# Critical strain rate and exit velocity for prompt ignition of a silane jet

## Result and model

A cracked gas-panel fitting releases 10 percent silane in nitrogen into air with 21 percent oxygen, by volume. Radicals in the mixing layer at the jet edge multiply by chain branching, diffuse out of the reactive zone and are carried away by the stretching flow. Here *prompt ignition* means that a small radical seed in this layer grows exponentially.

Let $x$ be the distance across the layer and $y$ the direction of stretching. The flow is planar with constant density,

$$u_x=-ax,\qquad u_y=ay,$$

where $a>0$ is the strain rate. The radical density $n(x,t)$ does not depend on $y$. With radical diffusivity $D>0$ and net branching rate (branching minus removal) $w(x)=w_0-bx^2$, where $w_0>0$ and $b>0$, it obeys

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2}+ax\frac{\partial n}{\partial x}+(w_0-bx^2)\,n .$$

The equation is linear because the seed is too small to change the composition or temperature. The result is

$$\boxed{\text{growth}\iff a<w_0-\frac{bD}{w_0}}$$

The jet enters through $a=CU/d$, with exit velocity $U$, opening width $d$ and a dimensionless constant $C$. The critical exit velocity is then

$$U_c=\frac{d}{C}\left(w_0-\frac{b_cD}{w_0}\right),$$

where $b_c$ is the value of $b$ at the critical strain. The subscript matters because strain also thins the mixing layer and so changes $b$. The section on the jet closes this dependence. Both derivations below hold $a$ and $b$ constant in time and make no use of how they are related.

## Derivation 1: growth rates as eigenvalues

Look for solutions $n=e^{\sigma t}f(x)$. They satisfy

$$Df''+axf'+(w_0-bx^2)f=\sigma f .$$

**Remove the first derivative.** Put $f=e^{-ax^2/(4D)}g$. Differentiating twice gives

$$Df''+axf'=e^{-ax^2/(4D)}\left[Dg''-\frac a2\,g-\frac{a^2x^2}{4D}\,g\right].$$

The terms in $xg'$ cancel. What remains is

$$Dg''-\left(b+\frac{a^2}{4D}\right)x^2g=\left(\sigma-w_0+\frac a2\right)g .$$

**Read off the spectrum.** This is the harmonic-oscillator equation. For $-Dg''+Kx^2g=\lambda g$ with square-integrable $g$, the eigenvalues are $\lambda_j=(2j+1)\sqrt{DK}$, with $j=0,1,2,\dots$ Here $K=b+a^2/(4D)$, so that $\sqrt{DK}=\tfrac12\sqrt{a^2+4bD}$. Therefore

$$\sigma_j=w_0-\frac a2-\left(j+\frac12\right)\sqrt{a^2+4bD}.$$

The largest growth rate belongs to $j=0$:

$$\sigma_0=w_0-\frac{a+\sqrt{a^2+4bD}}{2}.$$

Its eigenfunction is the Gaussian $f_0=e^{-kx^2/2}$ with

$$k=\frac{a+\sqrt{a^2+4bD}}{2D}.$$

Direct substitution confirms it: the terms in $x^2$ require $Dk^2-ak-b=0$, and the constant terms give $\sigma_0=w_0-Dk$.

**Connect to a seed.** The oscillator eigenfunctions form a complete orthogonal set. A seed whose transformed profile $e^{ax^2/(4D)}n(x,0)$ is square-integrable can be expanded in them. The lowest eigenfunction is positive everywhere, so a non-negative, non-zero seed has a positive overlap with it. Such a seed grows exponentially if $\sigma_0>0$. If $\sigma_0<0$, every term in its expansion decays.

**Find the threshold.** The condition $\sigma_0>0$ means

$$\sqrt{a^2+4bD}<2w_0-a .$$

If $a\ge 2w_0$, the right side is not positive and there is no growth. The boxed inequality also fails there, since $a>w_0$. If $a<2w_0$, both sides are positive and squaring preserves the inequality:

$$a^2+4bD<4w_0^2-4w_0a+a^2 .$$

Cancelling $a^2$ and dividing by $4w_0$ gives

$$a<w_0-\frac{bD}{w_0}.$$

## Derivation 2: following a radical cloud in time

This route uses no eigenvalue problem. It follows the amount, position and width of a seed.

**A Gaussian stays Gaussian.** Let $L=\ln n$. Dividing the transport equation by $n$ gives

$$\frac{\partial L}{\partial t}=D\left[L''+(L')^2\right]+axL'+w_0-bx^2 .$$

If $L$ is quadratic in $x$, the right side is quadratic too. A Gaussian seed therefore keeps its form,

$$n=\frac{M}{\sqrt{2\pi s}}\exp\left[-\frac{(x-m)^2}{2s}\right],$$

where $M(t)$ is the radical amount per unit layer area, $m(t)$ the mean position and $s(t)$ the variance.

**Amount.** Integrate the transport equation over $x$. The diffusion term gives zero. Integration by parts turns the flow term into $-aM$, the loss carried out along $y$. Since the mean of $x^2$ is $s+m^2$,

$$\frac{1}{M}\frac{dM}{dt}=w_0-a-b(s+m^2).$$

**Position.** Multiply by $x$ before integrating. The flow term is now $-2aMm$, and the branching term contains the third moment $m^3+3ms$. Subtracting the change of $M$ leaves

$$\frac{dm}{dt}=-am-b\left[(m^3+3ms)-m(s+m^2)\right]=-(a+2bs)\,m .$$

Since $a+2bs>a>0$, the cloud moves to the centre and $m\to0$.

**Width.** Matching the coefficients of $x^2$ in the equation for $L$, where that coefficient is $-1/(2s)$, gives

$$\frac{1}{2s^2}\frac{ds}{dt}=\frac{D}{s^2}-\frac as-b,$$

or

$$\frac{ds}{dt}=2\left(D-as-bs^2\right).$$

The bracket falls steadily with $s$ for $s>0$. It is positive at $s=0$ and has one positive zero $s_*$. Narrow clouds widen and wide clouds shrink, so $s\to s_*$, where

$$s_*(a+bs_*)=D .$$

**Find the threshold.** The late growth rate of the amount is

$$\Gamma=w_0-(a+bs_*)=w_0-\frac{D}{s_*}.$$

Growth therefore requires $s_*>D/w_0$. The function $P(s)=bs^2+as-D$ increases for $s>0$ and vanishes at $s_*$. Hence $s_*>D/w_0$ is equivalent to $P(D/w_0)<0$:

$$\frac{bD^2}{w_0^2}+\frac{aD}{w_0}-D<0 .$$

Multiplication by $w_0/D$ gives $a+bD/w_0<w_0$, the boxed condition again.

The two terms have separate meanings. The strain $a$ is the rate of loss along the layer. At threshold the variance is $D/w_0$, so $bD/w_0$ is the mean reduction of branching caused by radicals spreading away from the best mixture.

## From strain to exit velocity

**How strain sets $b$.** Let $Z$ be the volume fraction of source gas in the local mixture, with $Z=1$ on the jet side and $Z=0$ in the air. Take its diffusivity to be $D$ as well. A steady layer satisfies $DZ''+axZ'=0$, with the solution

$$Z=\frac12\,\mathrm{erfc}\left(x\sqrt{\frac{a}{2D}}\right),\qquad Z'(0)^2=\frac{a}{2\pi D}.$$

Let the net branching rate depend on composition as

$$w=w_0-q\left(Z-\frac12\right)^2,\qquad q>0 .$$

The choice of $Z=1/2$ for the peak is a model assumption. For comparison, the reaction $\mathrm{SiH_4+2O_2\to SiO_2+2H_2O}$ has its stoichiometric mixture at $Z=$ 0.512 for the two gas streams used here.

To second order in $x$, the rate is $w_0-bx^2$ with

$$b=\frac{qa}{2\pi D}.$$

Inserting this into the boxed condition gives $a[1+q/(2\pi w_0)]<w_0$. The critical values for the parabolic rate are

$$a_c=\frac{w_0}{1+q/(2\pi w_0)},\qquad U_c=\frac{d}{C}\,\frac{w_0}{1+q/(2\pi w_0)}.$$

The diffusivity has cancelled: a larger $D$ spreads the radicals and widens the reactive zone in the same proportion.

**A model leak.** The opening width is $d=$ 0.5 mm. The assumed parameters are $w_0=$ 5 × 10⁴ s⁻¹, $q=$ 3 × 10⁵ s⁻¹, $D=$ 0.2 cm²/s and $C=$ 0.5. They give

- critical strain: $a_c=$ 2.56 × 10⁴ s⁻¹
- curvature at threshold: $b_c=$ 6.11 × 10¹³ m⁻² s⁻¹
- critical exit velocity: $U_c=$ 25.6 m/s.

The mixing length $\sqrt{D/a_c}$ is 0.0280 mm, less than a tenth of the opening width.

Exit velocity $U$ is varied in the plot of the largest growth rate $\sigma_0$ for the parabolic rate, with $a=CU/d$ and $b=qa/(2\pi D)$, at fixed $d=$ 0.5 mm, $w_0=$ 5 × 10⁴ s⁻¹, $q=$ 3 × 10⁵ s⁻¹ and $C=$ 0.5. The growth rate falls steadily as the jet gets faster and passes through zero at $U_c=$ 25.6 m/s, so a seed grows to the left of this velocity and decays to the right.

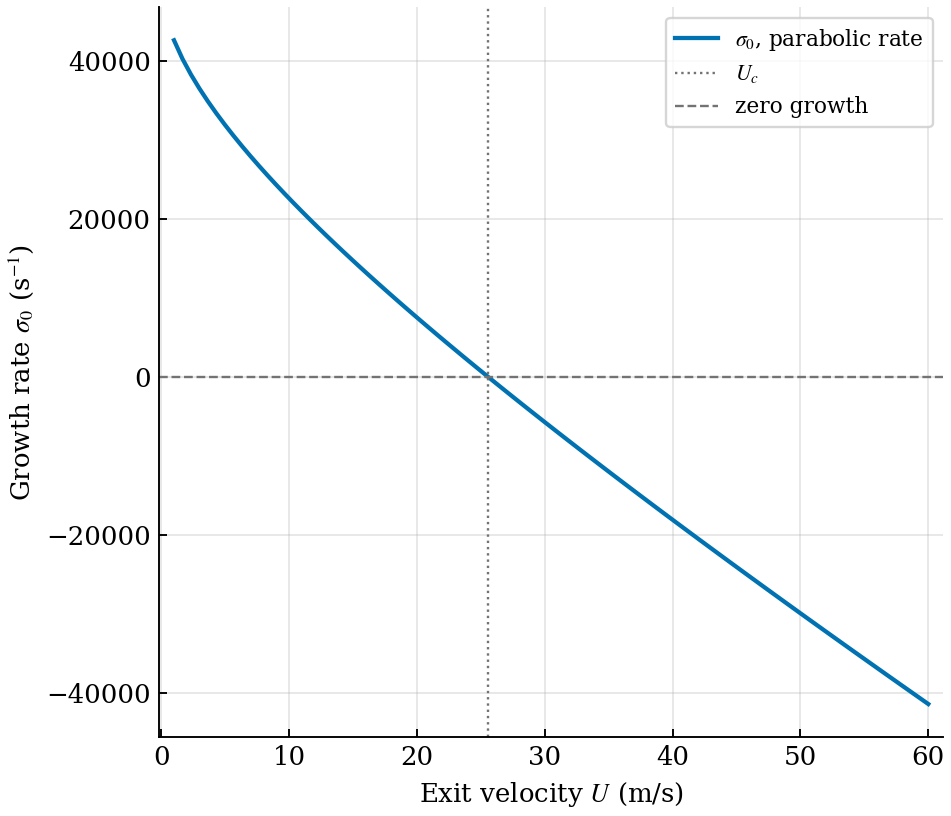

To see the two sides of the threshold, insert $b=qa/(2\pi D)$ into $\sigma_0$:

| Exit velocity (m/s) | Strain (s⁻¹) | Growth rate $\sigma_0$ (s⁻¹) | Seed |
|---:|---:|---:|---|
| 10 | 10000 | 2.26 × 10⁴ | grows |
| 40 | 40000 | −1.81 × 10⁴ | decays |

## What the parabola does to the threshold

The parabola falls without limit away from the centre, whereas $w(Z)$ levels off in the pure streams. The effect on the threshold can be calculated. Put $\xi=x\sqrt{a/D}$ and remove the first derivative as in Derivation 1. The growth equation becomes

$$\frac{\sigma}{a}\,g=\frac{w_0}{a}\,Wg-Ag,\qquad A=-\frac{d^2}{d\xi^2}+\frac12+\frac{\xi^2}{4},$$

with

$$W=1-\frac{q}{4w_0}\,\mathrm{erf}^2\left(\frac{\xi}{\sqrt2}\right).$$

The operators are self-adjoint and $A$ is positive. Some $g$ grows exactly when $w_0\langle W\rangle/a>\langle A\rangle$ can be reached, so

$$\frac{a_{\text{full}}}{w_0}=\max_g\frac{\langle g,Wg\rangle}{\langle g,Ag\rangle}.$$

Two bounds follow.

- **Lower bound.** Since $|\mathrm{erf}(z)|\le 2|z|/\sqrt\pi$, the full rate is nowhere below the parabola. Hence $a_{\text{full}}\ge a_c$.
- **Upper bound.** $W\le1$, and the lowest eigenvalue of $A$ is 1. Hence $a_{\text{full}}\le w_0$.

The maximum itself is the largest eigenvalue $\mu$ of $Wg=\mu Ag$. It is found here with finite differences of spacing 0.07 in $\xi$, cut off at $|\xi|=$ 4.2.

| Criterion for the model leak | Strain (s⁻¹) | Exit velocity (m/s) |
|---|---:|---:|
| Parabolic rate, $a_c$ | 2.6 × 10⁴ | 26 |
| Full composition profile, $a_{\text{full}}$ | 3.0 × 10⁴ | 30 |
| Upper bound, $a=w_0$ | 5.0 × 10⁴ | 50 |

Between the first two velocities, the parabolic model predicts decay while the full profile predicts growth. To exclude growth for this composition law without solving an eigenvalue problem, use $U>dw_0/C$.

## Reading the threshold safely

Exceeding the critical velocity removes prompt ignition from the model. It does not remove silane. With no reaction in the layer, all the released silane passes into the surroundings. For a circular opening of diameter $d$, uniform exit velocity and silane volume fraction $y_s$, its volume flow is

$$\dot V_s=y_s\,\frac{\pi d^2}{4}\,U .$$

At 40 m/s the model leak releases 0.785 cm³/s of unburned silane, and this flow rises in proportion to $U$. The critical velocity therefore separates two hazards, a prompt flame and an unburned release. It is not a safe operating limit.

## What each route assumes

**Both routes** assume

- planar, steady strain and constant density
- constant $D$ and no variation of $n$ along $y$
- a linear radical balance, without heat release or reactant consumption
- a parabolic branching rate with its peak on the stagnation plane $x=0$.

**Derivation 1** also assumes that $e^{ax^2/(4D)}n(x,0)$ is square-integrable, and it uses the completeness of the oscillator eigenfunctions. In return it covers seeds of any shape in that class and gives every growth rate. A Gaussian seed belongs to the class if its variance is below $2D/a$.

**Derivation 2** also assumes a Gaussian seed. Because the equation is linear, a finite sum of positive Gaussians is covered too. The route needs no spectral theorem, places no upper limit on the seed variance and shows how the cloud approaches its final width.

**The exit velocity** needs further premises beyond either derivation: $a=CU/d$ with constant $C$, the composition law $w(Z)$ and equal diffusivities for radicals and composition.